Confine a wave to a line of length $d$, with zero amplitude at one end and zero slope at the other. The allowed wavenumbers are $q_m=(m+\tfrac12)\pi/d$, with $m=0,1,2,\dots$, and each mode has zero-point energy $\hbar c q_m/2$. The sum diverges, so weight each term by $e^{-aq_m}$, where $a$ is a cutoff length, add the first $N$ modes, and subtract the energy of an equal length of empty line with the same cutoff:

$$E_N=\frac{\hbar c}{2}\sum_{m=0}^{N-1}q_m e^{-aq_m}-\frac{\hbar c\,d}{2\pi a^2}.$$

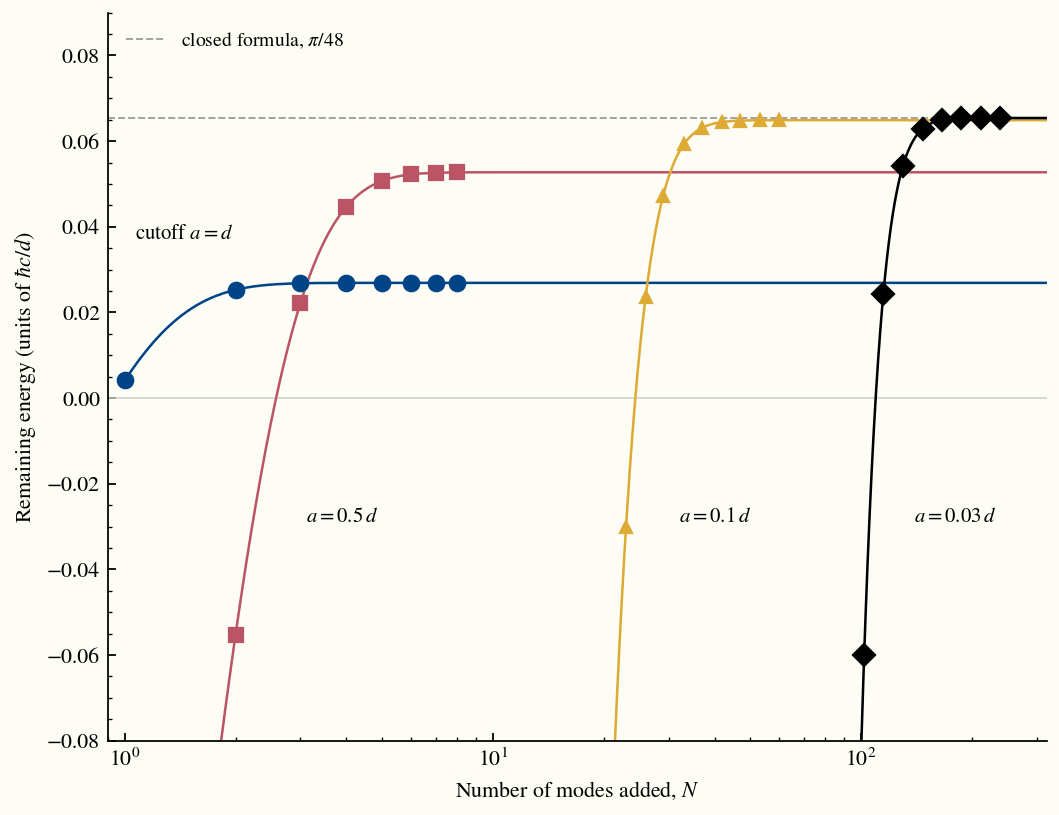

**The climb.** The subtraction is made in full from the start, while the modes arrive one by one, each with a positive energy. Every curve therefore rises, and it levels off once $q_N$ is well beyond $1/a$. This suggests $N\propto d/a$.

Check that against the zero crossings of the yellow and black curves. The cutoff shrinks by a factor of 3.3, but the crossing moves out by about 4.5. The extra factor comes from cancellation. In units of $\hbar c/d$, the subtracted energy grows from 16 to 177, while the wanted remainder stays near the dashed line. The omitted tail must therefore be a smaller fraction of the total, which pushes $Na/d$ up logarithmically.

**The plateau.** With all modes included, expanding the sum for small $a$ gives a $1/a^2$ term, which the subtraction removes, then the constant $\pi\hbar c/(48d)$, then an error proportional to $a^2$. Measure the gap between the salmon plateau and the dashed line. Dividing it by $5^2$ predicts a yellow gap of about 0.0005, barely a line's width. The same scaling applied upward overestimates the blue gap, because at $a=d$ higher powers matter.

**The settings.** $N$ controls truncation and $a$ controls bias: more modes cannot lift the salmon plateau. The order of limits follows. At $N=50$, yellow has settled while black is still far below the frame. Converge in $N$ at fixed $a$, then reduce $a$.